# Jullière magnetoresistance of a La0.7Sr0.3MnO3/SrTiO3/La0.7Sr0.3MnO3 memory stack: two derivations

## What I want to show, and my conventions

Two ferromagnetic electrodes, $i=1,2$, are separated by an insulating barrier. Their magnetisations are collinear, either parallel (P) or antiparallel (AP). I want the tunnelling magnetoresistance

$$\mathrm{TMR}=\frac{R_{AP}-R_P}{R_P}=\frac{G_P}{G_{AP}}-1 ,$$

where $R=1/G$ is the resistance at vanishing bias.

In each electrode I call a spin state "$+$" if its magnetic moment points along that electrode's own magnetisation, and "$-$" if it points the other way. $D_{i\pm}$ is the density of states at the Fermi level for that spin, and

$$P_i=\frac{D_{i+}-D_{i-}}{D_{i+}+D_{i-}},\qquad D_{i\pm}=\frac{D_i}{2}(1\pm P_i),\qquad D_i=D_{i+}+D_{i-}.$$

With this convention $P_i$ stays the same when a magnetisation is reversed. What changes is the pairing. An electron that keeps its spin goes from $+$ to $+$ or from $-$ to $-$ in the P state, and from $+$ to $-$ or from $-$ to $+$ in the AP state.

The claim is

$$G_P\propto 1+P_1P_2,\qquad G_{AP}\propto 1-P_1P_2,\qquad \mathrm{TMR}=\frac{2P_1P_2}{1-P_1P_2},$$

with the same factor of proportionality in both conductances, and $P_1P_2<1$ so that $R_{AP}$ is finite. I write $e>0$ for the elementary charge.

For numbers I describe the near-half-metallic electrodes by an assumed polarisation $P_1=P_2=P=$ 0.95. The magnetoresistances below are therefore those of a model stack.

## First derivation: counting tunnelling events with the golden rule

**Rates.** I start from two separate electrodes and let a weak tunnelling term connect a state $k$ on the left with a state $q$ on the right. Its matrix element $M$ conserves spin and has the same magnitude for every pair of states and for both spins. For one allowed spin pairing $(s,s')$, Fermi's golden rule gives the rate from left to right,

$$W_{1\to2}=\frac{2\pi}{\hbar}|M|^2\int dE\,D_{1s}(E)D_{2s'}(E)\,f_1(E)\,[1-f_2(E)] .$$

The reverse rate has $f_2(1-f_1)$ in place of $f_1(1-f_2)$. In the difference the products $f_1f_2$ cancel:

$$f_1(1-f_2)-f_2(1-f_1)=f_1-f_2 .$$

**Linear response.** I raise the electrochemical potential of electrode 1 by $eV$. To first order in $V$,

$$f_1-f_2=eV\left(-\frac{\partial f}{\partial E}\right).$$

This factor is already of order $V$, so the densities of states can be taken at zero bias. I also take them, and $|M|^2$, as constant over the energy range in which $-\partial f/\partial E$ differs from zero. The remaining integral is

$$\int dE\left(-\frac{\partial f}{\partial E}\right)=1 .$$

Multiplying the net rate by $e$ and dividing by $V$, I get the conductance of this spin pairing,

$$G_{ss'}=\frac{2\pi e^2}{\hbar}|M|^2D_{1s}D_{2s'} .$$

**Sum over spins.** The two spin channels conduct in parallel, so their conductances add. In the P state,

$$D_{1+}D_{2+}+D_{1-}D_{2-}=\frac{D_1D_2}{4}\big[(1+P_1)(1+P_2)+(1-P_1)(1-P_2)\big].$$

The terms linear in $P_1$ and $P_2$ cancel, and the right-hand side becomes $\tfrac12D_1D_2(1+P_1P_2)$. In the AP state,

$$D_{1+}D_{2-}+D_{1-}D_{2+}=\frac{D_1D_2}{4}\big[(1+P_1)(1-P_2)+(1-P_1)(1+P_2)\big]=\frac{D_1D_2}{2}(1-P_1P_2).$$

Hence

$$G_{P}=G_0(1+P_1P_2),\qquad G_{AP}=G_0(1-P_1P_2),\qquad G_0=\frac{\pi e^2}{\hbar}|M|^2D_1D_2 .$$

The prefactor drops out of the ratio:

$$\mathrm{TMR}=\frac{1+P_1P_2}{1-P_1P_2}-1=\frac{2P_1P_2}{1-P_1P_2}.$$

**Near the half-metallic limit.** For equal electrodes I introduce the minority share $x=D_-/(D_++D_-)$. Then $P=1-2x$ and $1-P^2=4x(1-x)$, so

$$\mathrm{TMR}=\frac{(1-2x)^2}{2x(1-x)}\;\longrightarrow\;\frac{1}{2x}\qquad(x\to0).$$

The few minority states set the resistance of the AP state. With the assumed $P$, $x=$ 0.0250 and TMR $=$ 18.5, a resistance ratio $R_{AP}/R_P$ of 19.5.

The logarithmic derivative tells me how strongly an error in $P$ is magnified:

$$\frac{d\ln\mathrm{TMR}}{d\ln P}=\frac{2}{1-P^2}.$$

Here it equals 20.5. The reverse reading is gentler, since a given TMR corresponds to $|P|=\sqrt{\mathrm{TMR}/(2+\mathrm{TMR})}$.

## Second derivation: transmission through a barrier chain

Now I drop perturbation theory in the contacts. I compute the transmission of one transverse mode with Green functions and look for the product structure in the result.

**Model.** The barrier is a chain of $N\ge2$ sites with site energy $\varepsilon_b$ and hopping $-t$, $t>0$, the same for both spins. The Fermi energy $E$ lies below the chain's band, so I can write

$$\varepsilon_b-E=2t\cosh\kappa,\qquad \kappa>0 .$$

The first site is coupled to electrode 1 and the last to electrode 2 by spin-independent hoppings $\tau_1$ and $\tau_2$. If $\nu_{i\pm}$ is the density of states of the mode at the contact site of electrode $i$, the contact broadens the end site by

$$\Gamma_{i\pm}=2\pi\tau_i^2\nu_{i\pm}.$$

I take the retarded self-energy at the Fermi energy as $-i\Gamma_{i\pm}/2$, with zero real part. I also take $\nu_{i\pm}$ proportional to $D_{i\pm}$ with one factor for both spins, so that

$$P_i=\frac{\Gamma_{i+}-\Gamma_{i-}}{\Gamma_{i+}+\Gamma_{i-}}.$$

**Transmission.** Spin is conserved and the magnetisations are collinear, so the problem splits into two independent chains. For coherent, non-interacting electrons the Landauer formula at low temperature and the Caroli formula give

$$G=\frac{e^2}{h}\sum_{\text{pairings}}T,\qquad T=\Gamma_1\Gamma_2\,|\mathcal G_{1N}|^2,$$

where $\mathcal G$ is the retarded Green function of the barrier with its contacts, and $\Gamma_1,\Gamma_2$ belong to the spin pairing considered.

**The end-to-end Green function.** Let $A=-(E-H-\Sigma)$. This is a tridiagonal matrix with $2t\cosh\kappa$ on the diagonal, $-t$ beside it, and the extra terms $-i\Gamma_1/2$ and $-i\Gamma_2/2$ in the two corners. Striking out the last row and the first column leaves a triangular matrix with $-t$ on its diagonal. The cofactor is therefore $t^{N-1}$, and

$$|\mathcal G_{1N}|=\frac{t^{N-1}}{|\det A|}.$$

Without contacts the determinant $K_n$ of an $n$-site chain obeys

$$K_n=2t\cosh\kappa\,K_{n-1}-t^2K_{n-2},\qquad K_0=1,\quad K_1=2t\cosh\kappa .$$

Its solution is

$$K_n=t^n\,\frac{\sinh[(n+1)\kappa]}{\sinh\kappa}.$$

The determinant is linear in each corner entry. Taking out one end site leaves $K_{N-1}$, and taking out both leaves $K_{N-2}$:

$$\det A=K_N-\frac{i}{2}(\Gamma_1+\Gamma_2)K_{N-1}-\frac{\Gamma_1\Gamma_2}{4}K_{N-2}.$$

**Weak contacts.** When both $\Gamma$'s tend to zero at fixed $N$, $\det A\to K_N$, which does not depend on spin. Then

$$T\to\frac{t^{2N-2}}{K_N^2}\,\Gamma_1\Gamma_2 .$$

Let $\Gamma_i^{\rm tot}=\Gamma_{i+}+\Gamma_{i-}$, so that $\Gamma_{i\pm}=\tfrac12\Gamma_i^{\rm tot}(1\pm P_i)$. Adding the two pairings gives

$$\Gamma_{1+}\Gamma_{2\pm}+\Gamma_{1-}\Gamma_{2\mp}=\tfrac12\Gamma_1^{\rm tot}\Gamma_2^{\rm tot}(1\pm P_1P_2),$$

with the upper sign for P and the lower for AP. The ratio of the two conductances again yields $\mathrm{TMR}=2P_1P_2/(1-P_1P_2)$.

**Thick barriers.** The same determinant shows what happens when the contacts are not weak. For $N\kappa\gg1$, $K_{N-1}/K_N\to e^{-\kappa}/t$ and $K_{N-2}/K_N\to e^{-2\kappa}/t^2$. With $\gamma=\Gamma e^{-\kappa}/(2t)$ the determinant factorises,

$$\det A\to K_N\,(1-i\gamma_1)(1-i\gamma_2),$$

and

$$T\to\frac{4\sinh^2\kappa}{t^2}\,e^{-2(N+1)\kappa}\,\frac{\Gamma_1}{1+\gamma_1^2}\,\frac{\Gamma_2}{1+\gamma_2^2}.$$

This is again one factor per electrode, so the Jullière form survives with an effective polarisation. Forming it from $\Gamma_\pm/(1+\gamma_\pm^2)$, I find

$$\tilde P_i=P_i\,\frac{1-\gamma_{i+}\gamma_{i-}}{1+\gamma_{i+}\gamma_{i-}} .$$

It returns to $P_i$ as the contacts become weak, and it changes sign when $\gamma_{i+}\gamma_{i-}$ passes through 1.

**Numbers for the stack.** I assume a barrier of 6 SrTiO3 unit cells with one chain site per cell. With the compiled lattice constant of 3.905 Å (Zhang 2017, room temperature), unchanged in the film, the barrier is 2.34 nm thick. I further assume $t=$ 0.5 eV and a Fermi energy 0.5 eV below the chain's band edge. Then $\cosh\kappa=1+\phi/(2t)$ with $\phi$ this energy distance, and the wave amplitude decays at a rate $\kappa/a$ of 2.46 per nm.

I compare two assumed total broadenings $\Gamma_++\Gamma_-$, equal at both contacts: 40 meV and 1000 meV. Inverting the six-site matrix gives these transmissions:

| Spin pairing | Weaker contacts | Stronger contacts |
|---|---|---|
| $+$ to $+$ (P) | 4.28 × 10⁻⁸ | 2.06 × 10⁻⁵ |
| $-$ to $-$ (P) | 2.81 × 10⁻¹¹ | 1.76 × 10⁻⁸ |
| $+$ to $-$, and equally $-$ to $+$ (AP) | 1.10 × 10⁻⁹ | 6.02 × 10⁻⁷ |
| TMR | 18.5 | 16.1 |

For the weaker contacts the TMR lies below the Jullière value by a relative amount of 2.3 × 10⁻⁴. For the stronger ones the effective polarisation is 0.9433 instead of 0.95, and the Jullière formula with $\tilde P$ gives 16.1. A small loss of polarisation thus costs a larger fraction of the TMR, as the logarithmic derivative requires.

The TMR of the six-site chain stays at the Jullière value while the contacts are weak, then falls far below it as the broadening grows. Plotted is the result of the matrix inversion against the total broadening $\Gamma_++\Gamma_-$, equal at both contacts, with $P=$ 0.95, $t=$ 0.5 eV and $\phi=$ 0.5 eV held fixed.

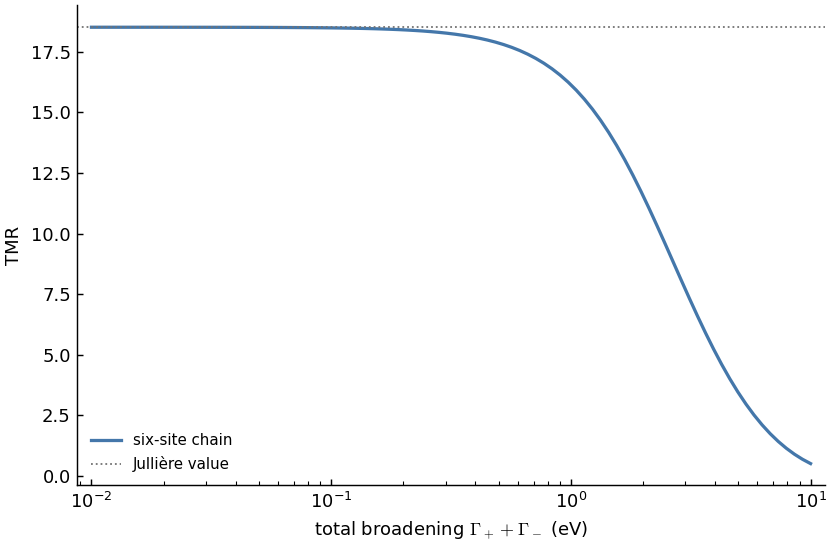

**Where the two routes meet.** In the weak-contact limit I can read $\tau_1\tau_2\mathcal G_{1N}$ as the effective tunnelling matrix element. Then $T=4\pi^2|M|^2\nu_1\nu_2$, and

$$\frac{e^2}{h}\,4\pi^2|M|^2\nu_1\nu_2=\frac{2\pi e^2}{\hbar}|M|^2\nu_1\nu_2 ,$$

which is the golden-rule conductance, prefactor included.

## What each route assumes

**Both routes.** Both take collinear magnetisations, linear response and a barrier that treats the two spins alike. In both, reversing a magnetisation exchanges that electrode's two spin densities and changes nothing else. Both also need spin conservation, and near the half-metallic limit this premise matters a great deal. To see it, let a share $w$ of the squared matrix element flip the spin, equally for both directions. The P state then borrows a share $w$ of the AP pairing and vice versa, so that

$$G_{P}\propto(1-w)(1+P_1P_2)+w(1-P_1P_2)=1+(1-2w)P_1P_2 ,$$

and $G_{AP}\propto1-(1-2w)P_1P_2$. The product $P_1P_2$ is replaced by $(1-2w)P_1P_2$ throughout. For two fully polarised electrodes, $P_1=P_2=1$, the TMR becomes $(1-2w)/w$ and no longer diverges. With the assumed $P$ and an assumed $w=$ 0.02, it drops from 18.5 to 13.0.

**The golden-rule route.** It works to lowest order in $|M|^2$. It also gives every pair of states the same $|M|^2$, and this is what turns the double sum over states into a product of total densities of states. The barrier then needs no further description.

A two-mode example shows that the second premise cannot be dropped. Suppose tunnelling conserves a transverse mode label, and each electrode has its $+$ states in mode $a$ and an equal density of $-$ states in mode $b$. The total densities are equal, so $P_1=P_2=0$ and the formula predicts no magnetoresistance. Yet in the AP state an electron that keeps its spin finds no partner state in its own mode. So $G_{AP}=0$ while $G_P>0$.

**The transmission route.** It keeps the contact coupling to all orders. In exchange it needs coherent, non-interacting electrons, a definite barrier model, spin-independent contact hoppings and a self-energy without a real part. Its polarisation is that of one mode's density at the contact site. This equals the $P_i$ of the first route under the proportionality $\nu_{i\pm}\propto D_{i\pm}$ that I imposed. For several modes conducting in parallel, each in the weak-contact limit, the Jullière formula carries over if every mode has the same $P_1$ and the same $P_2$, because each mode then contributes to $G_P$ and $G_{AP}$ in the same ratio.

**What survives in both.** The Jullière formula follows once the conductance of each spin pairing is one factor from electrode 1 times one factor from electrode 2, with a common spin-independent prefactor. The golden-rule route obtains this from a uniform matrix element. The transmission route obtains it from weak contacts, or from a thick barrier with $P_i$ replaced by $\tilde P_i$.